## Algebraic saturation: the assumption of independent sites

**Where it enters.** Model a hydrogen pulse on a platinum electrode film as irreversible filling of an initially empty triangular lattice of equivalent sites. An H₂ molecule meeting a free neighbouring pair dissociates with probability $s_0$, whatever the surroundings. With site density $N_s$ and ideal-gas flux $\Phi=p/\sqrt{2\pi mk_BT}$ (pressure $p$, molecular mass $m$, common temperature $T$), define the exposure $x=t/\tau$, where $\tau=N_s/(2s_0\Phi)$. The coverage obeys

$$\frac{d\theta}{dx}=P,$$

where $P$ is the probability that the required sites are all free. Independence enters on setting $P=(1-\theta)^n$ for $n$ sites. For $n>1$ this gives $d(1-\theta)^{1-n}/dx=n-1$, hence

$$\theta=1-[1+(n-1)x]^{-1/(n-1)}.$$

Hydrogen needs $n=2$, so $\theta=x/(1+x)$.

**Dropping it.** Let neighbouring adatoms repel with energy $\varepsilon$, and let hopping keep the layer in equilibrium at each coverage. Write $b=\varepsilon/k_BT$ and the site occupations, 0 or 1, as $\sigma_i=\theta+\delta_i$. For neighbours 1 and 2,

$$P=(1-\theta)^2+\langle\delta_1\delta_2\rangle.$$

In the energy $\varepsilon\sum\sigma_i\sigma_j$, summed over bonds, terms linear in $\delta_i$ merge into the chemical potential. To first order in $b$, the independent-site distribution is therefore multiplied by $1-b\sum\delta_i\delta_j$.

For independent sites $\langle\delta_i\rangle_0=0$ and $\langle\delta_i^2\rangle_0=\theta(1-\theta)$, so any product containing an unrepeated factor averages to zero. The coverage is unchanged, and the bond joining 1 and 2 alone contributes to $\langle\delta_1\delta_2\rangle=-b\,\theta^2(1-\theta)^2$. Thus

$$\frac{d\theta}{dx}=(1-\theta)^2\left[1-b\,\theta^2\right]+O(b^2).$$

The number of neighbours does not appear at this order. Repulsion slows uptake because separating adatoms creates mixed pairs at the expense of both full and empty pairs.

**The first correction.** Invert the rate, expand in $b$ and integrate:

$$x=\frac{\theta}{1-\theta}+b\int_0^\theta\frac{u^2\,du}{(1-u)^2}=\frac{\theta}{1-\theta}\,[1+b\,r(\theta)],$$

$$r(\theta)=2-\theta+\frac{2(1-\theta)}{\theta}\ln(1-\theta).$$

Since $r$ is the mean of $u^2$ over $0<u<\theta$ with weight $(1-u)^{-2}$, it rises monotonically, from $\theta^2/3$ at low coverage to 1 at saturation. Multiplying the extra exposure by $-d\theta/dx=-(1+x)^{-2}$ gives the coverage shift at fixed exposure:

$$\theta=\frac{x}{1+x}-\frac{b}{(1+x)^2}\left[x+\frac{x}{1+x}-2\ln(1+x)\right]+O(b^2).$$

**The exponent survives.** In terms of vacancies $v_i=1-\sigma_i$, the energy is $\varepsilon\sum v_iv_j$ plus terms fixed by the coverage. Dilute vacancies are therefore adjacent with Boltzmann weight $e^{-b}$, so $P/(1-\theta)^2\to e^{-b}$ as $\theta\to1$. Integration gives $1-\theta\simeq e^b/x$ at large $x$, for any fixed $b\ge0$. The tail remains algebraic, and its amplitude expands to the $1+b$ found above.

**The size.** Take $T$ = 300 K, $p$ = 0.1 Pa and $m$ = 2.016 amu. Assume $\varepsilon$ = 5 meV, $s_0$ = 0.05 and $N_s$ = 1.5 × 10¹⁵ cm⁻²; the results belong to this model surface. Then $b$ = 0.193 and $\tau$ = 14.0 ms.

| Target coverage | Pulse, independent sites (s) | Pulse, first order (s) | Increase $br$ (%) |
|---|---|---|---|
| 0.5 | 0.0140 | 0.0143 | 2.2 |
| 0.9 | 0.126 | 0.140 | 11 |
| 0.99 | 1.39 | 1.63 | 18 |

Toward saturation the increase tends to 19.3 % at first order, and to $e^b-1$ = 21.3 % with all orders kept. At fixed exposure, the first-order coverage deficit peaks at 0.012 monolayer, at $x$ = 4.1. A shift of less than a fiftieth of a monolayer thus lengthens the pulse needed for coverage 0.99 by more than a sixth, because the uptake curve flattens as $(1+x)^{-2}$.

The plot below compares the two first-order effects at $b$ = 0.193: the relative increase $b\,r(\theta)$ in the pulse needed to reach coverage $\theta$, and the coverage deficit $b\,\theta(1-\theta)\,r(\theta)$ at the exposure where independent sites would reach $\theta$. The deficit peaks near $\theta$ = 0.80 and vanishes at saturation, while the pulse increase climbs ever more steeply toward $b$, somewhat below the all-order limit $e^b-1$.

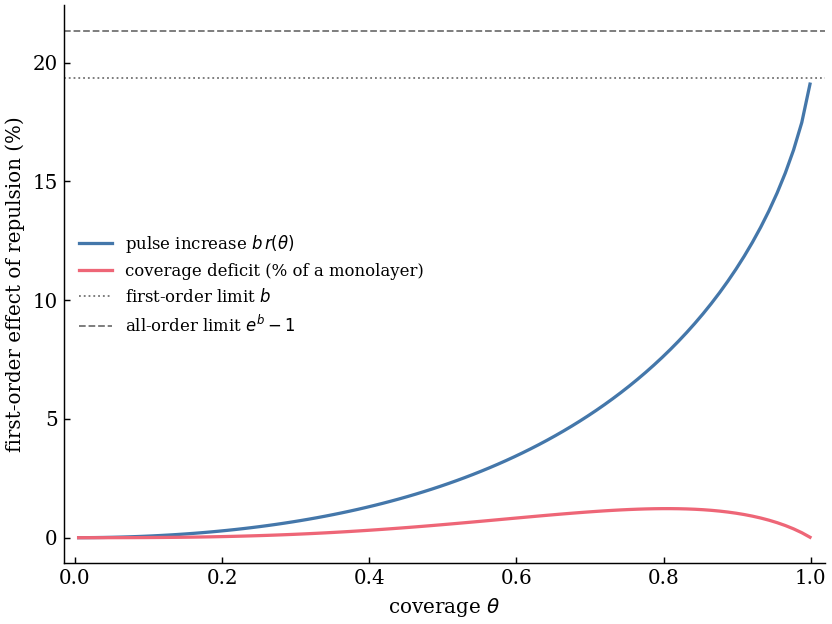

